\section*{Uncertainty of a calculated nitridation boundary: limits and scaling}

\textbf{Student.} My calculated GaN--Ga boundary passes through 1100 K, and the reaction Gibbs energy may be wrong by 5 kJ/mol. How far can the boundary move?

\textbf{Lecturer.} Write the reaction as a decomposition,
\begin{equation}
\mathrm{GaN(s)}\rightarrow\mathrm{Ga(l)}+\tfrac12\,\mathrm{N_2(g)},
\end{equation}
with stoichiometric numbers positive for products, so that $\nu=1/2$ for N$_2$. Assume ideal gases, condensed phases of unit activity, and a standard pressure $p^\circ=100$ kPa. The gas quotient is $Q=\prod_i(p_i/p^\circ)^{\nu_i}$, here $(p/p^\circ)^\nu$ with $p$ the N$_2$ pressure. Add to the standard reaction Gibbs energy a signed error $e$, independent of temperature and pressure. The boundary is the zero of
\begin{equation}\label{eq:phi}
\Phi=\Delta G^\circ(T)+e+RT\ln Q,
\end{equation}
and the nitride is stable where $\Phi>0$. A carburisation boundary obeys the same equation with its own gases in $Q$.

Let $T_0$ and $p_0$ mark a boundary point for $e=0$, with standard reaction enthalpy $\Delta H_0$ and entropy $\Delta S_0$. There $\partial\Phi/\partial T=-(\Delta S_0-R\ln Q)$ at fixed $Q$, and $\partial\Phi/\partial\ln p=\nu RT_0$ at fixed temperature and fixed other pressures. If these derivatives are nonzero, keeping $\Phi=0$ requires, respectively,
\begin{equation}\label{eq:shifts}
\delta T=\frac{e}{\Delta S_0-R\ln Q}+O(e^2),\qquad
\delta\ln p=-\frac{e}{\nu RT_0}.
\end{equation}
Their magnitudes are the error bars. The second formula holds for any size of $e$, because $\Phi$ is linear in $\ln p$.

\textbf{Student.} But I could double the reaction and change $\nu$. Which combinations matter?

\textbf{Lecturer.} The unperturbed boundary condition eliminates the entropy and the quotient together:
\begin{equation}\label{eq:elim}
\Delta S_0-R\ln Q=\Delta H_0/T_0.
\end{equation}
Take the reaction heat capacity $\Delta C_p$ to be constant. Four molar energies remain: $e$, $\nu RT_0$, $\Delta H_0$ and $\Delta C_pT_0$. Doubling the reaction doubles all four and leaves their three independent ratios unchanged:
\begin{equation}
\lambda=\frac{e}{\nu RT_0},\qquad
\eta=\frac{e}{\Delta H_0},\qquad
\kappa=\frac{\Delta C_pT_0}{\Delta H_0}.
\end{equation}
Thus $\delta\ln p=-\lambda$ and, to first order, $\delta T/T_0=\eta$.

Your data give $|\lambda|=1.09$. For the rest, take a model with assumed values $\Delta H_0=120$ kJ/mol, $\Delta S_0=110$ J/(mol K) and $\Delta C_p=-5$ J/(mol K). It has $p_0=124$ kPa, $|\eta|=0.0417$ and $\kappa=-0.0458$. The temperature shifts below belong to this model; the pressure ratios need none of the assumed values.

\textbf{Student.} So my pressure is uncertain by 109 per cent? Subtracting that makes it negative.

\textbf{Lecturer.} You have linearised $p/p_0=\exp(-\lambda)$, which requires $|\lambda|\ll1$. The two signs of the error span a band of width
\begin{equation}
\frac{p_{\max}-p_{\min}}{p_0}=2\sinh|\lambda|=
\begin{cases}
2|\lambda|\,(1+\lambda^2/6+\dots), & |\lambda|\ll1,\\
\exp|\lambda|\,[1-\exp(-2|\lambda|)], & |\lambda|\gg1.
\end{cases}
\end{equation}
A small error gives a nearly symmetric band; a large one gives a band dominated by its upper edge. The crossover $|\lambda|=1$ lies at $|e|=4.57$ kJ/mol for your temperature, or at 1200 K for your error. Your band runs from 0.335 to 2.98 times $p_0$, or $\pm0.475$ decades.

At fixed $e$, high temperature or large $|\nu|$ leads to the small regime, and low temperature or small $|\nu|$ to the large one. At $\nu=0$ this pressure drops out of $\Phi$ and cannot compensate an error.

\textbf{Student.} Then I distrust the linear temperature formula too. It contains the same error.

\textbf{Lecturer.} It compares that error with a different energy. Integrating the constant heat capacity gives
\begin{equation}
\Delta G^\circ=\Delta H_0+\Delta C_p(T-T_0)-T\left[\Delta S_0+\Delta C_p\ln\frac{T}{T_0}\right].
\end{equation}
Insert this in \eqref{eq:phi}, use \eqref{eq:elim}, and set $x=\delta T/T_0>-1$. At fixed $Q$ the boundary satisfies
\begin{equation}\label{eq:master}
\eta=x+\kappa f(x),\qquad f(x)=(1+x)\ln(1+x)-x.
\end{equation}
We follow the root that vanishes with $e$. Since $f=x^2/2-x^3/6+\dots$, matching powers of $\eta$ gives
\begin{equation}\label{eq:series}
x=\eta-\frac{\kappa}{2}\eta^2+\left(\frac{\kappa}{6}+\frac{\kappa^2}{2}\right)\eta^3+\dots
\end{equation}
The leading relative correction is $-\kappa\eta/2$. In the model the linear shift is $\pm45.83$ K, and the quadratic term adds 0.04 K for either sign. Solving \eqref{eq:master} numerically gives $+45.88$ K and $-45.79$ K.

\textbf{Student.} That relies on a small $\eta$. What if the error rivals the enthalpy?

\textbf{Lecturer.} For $\kappa=0$, equation \eqref{eq:master} gives $x=\eta$ for every $\eta>-1$; at $\eta=-1$ the boundary reaches zero temperature. For small $\kappa$ at fixed $\eta$, one iteration gives
\begin{equation}
x=\eta-\kappa f(\eta)+O(\kappa^2).
\end{equation}
When $\eta\gg1$, the relative correction approaches $-\kappa(\ln\eta-1)$. For small $|\kappa|$ it therefore becomes of order one when $\ln\eta$ is of order $1/|\kappa|$.

\textbf{Student.} Now let the enthalpy vanish. Your linear shift diverges.

\textbf{Lecturer.} That is the regime of large $|\kappa|$. For $|x|\ll1$, keep the quadratic term of $f$ and solve:
\begin{equation}\label{eq:quad}
x\simeq\frac{\sqrt{1+2\kappa\eta}-1}{\kappa}.
\end{equation}
The crossover is $2|\kappa\eta|=1$, that is,
\begin{equation}
|\Delta H_0|=\sqrt{2|e\,\Delta C_p|\,T_0}.
\end{equation}
Define $u=\eta/\kappa=e/(\Delta C_pT_0)$, which contains no enthalpy. At the crossover $|x|$ is of order $\sqrt{2|u|}$, so this argument requires $|u|\ll1$.

For $\kappa\eta\gg1$, write \eqref{eq:master} as $u=x/\kappa+x^2/2-x^3/6+\dots$ and perturb about $x^2/2=u$:
\begin{equation}
x\simeq\operatorname{sgn}(\kappa)\sqrt{2u}-\frac1\kappa+\frac u3.
\end{equation}
The shift stays finite and grows as the square root of the error. Our model has $2|\kappa\eta|=0.0038$, well inside the linear regime. It also has $|u|=0.909$, so lowering its enthalpy alone would not meet the conditions of the square-root law.

\textbf{Student.} You chose the convenient sign. For negative $\kappa\eta$ the root in \eqref{eq:quad} can turn imaginary.

\textbf{Lecturer.} Then the boundary can disappear. The right side of \eqref{eq:master} has slope $1+\kappa\ln(1+x)$ and second derivative $\kappa/(1+x)$. It therefore has a single extremum, at $1+x=\exp(-1/\kappa)$, with value
\begin{equation}
\eta_*=\kappa\left[1-\exp(-1/\kappa)\right]-1
=-\frac{1}{2\kappa}+\frac{1}{6\kappa^2}+\dots,
\end{equation}
where the expansion is for large $|\kappa|$. If $\kappa\eta<0$ and $|\eta|>|\eta_*|$, no temperature gives coexistence at that $Q$. The leading term reproduces the threshold $2\kappa\eta=-1$ of \eqref{eq:quad}.

\textbf{Student.} You have hidden the gas quotient. Equation \eqref{eq:shifts} says I can shrink the error by pumping down.

\textbf{Lecturer.} You also move $T_0$. Set $\Delta C_p=0$, keep $\Delta H_0$ and $\Delta S_0$ positive, and define $q=R\ln Q/\Delta S_0<1$. Then
\begin{equation}
T_0=\frac{\Delta H_0}{\Delta S_0(1-q)},\qquad
\delta T=\frac{e}{\Delta S_0(1-q)},
\end{equation}
and the geometric series gives
\begin{equation}
\delta T=
\begin{cases}
\dfrac{e}{\Delta S_0}\,(1+q+\dots), & |q|\ll1,\\[2ex]
\dfrac{e}{R|\ln Q|}\left(1-\dfrac{1}{|q|}+\dots\right), & q\ll-1.
\end{cases}
\end{equation}
The standard entropy sets the first regime and gas dilution the second. With the assumed entropy, the crossover $q=-1$ lies at $\log_{10}(p/p^\circ)=-11.5$. There $|\delta T|$ is 22.7 K, against 45.5 K at the standard pressure. As $q\to1$, both $T_0$ and $\delta T$ diverge.

Throughout, $\delta T/T_0=\eta$ is unchanged, while $|\lambda|$ is proportional to $1-q$. Pumping down narrows the temperature bar in kelvin and widens the bar in $\ln p$.

\textbf{Student.} Back at 1100 K, can 4.2 per cent in temperature really be the same uncertainty as a factor of 2.98 in pressure?

\textbf{Lecturer.} Differentiate $\Phi=0$ along the unperturbed boundary, with other pressures fixed, and use \eqref{eq:elim}:
\begin{equation}
\frac{d\ln p_0}{d\ln T_0}=\frac{\Delta H_0}{\nu RT_0}=\frac{\lambda}{\eta}.
\end{equation}
To first order, the two bars are the horizontal and vertical distances between the same pair of curves in the plane of $\ln T$ and $\ln p$. They are equal when $|\Delta H_0|=|\nu|RT_0$. The model's slope is 26.2, so its bar in $\ln p$ is that many times its bar in $\ln T$.

Both bars appear as cuts through one band: it reaches a factor of 2.98 to either side of $p_0$ along the vertical line at $T_0=1100$ K, and about 46 K to either side of $T_0$ along the horizontal line at $p_0=124$ kPa. The curves are the model's boundary $\Phi=0$ on logarithmic axes for $e=0$ and $e=\pm5$ kJ/mol, with $\Delta H_0$, $\Delta S_0$ and $\Delta C_p$ held at their assumed values. The nitride is stable above each curve, so a positive error extends its field to lower pressure and higher temperature.

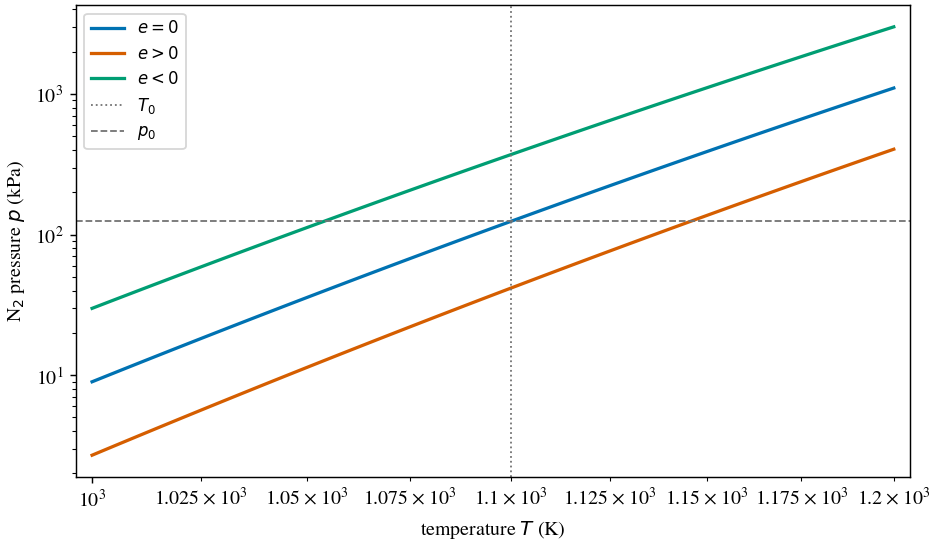

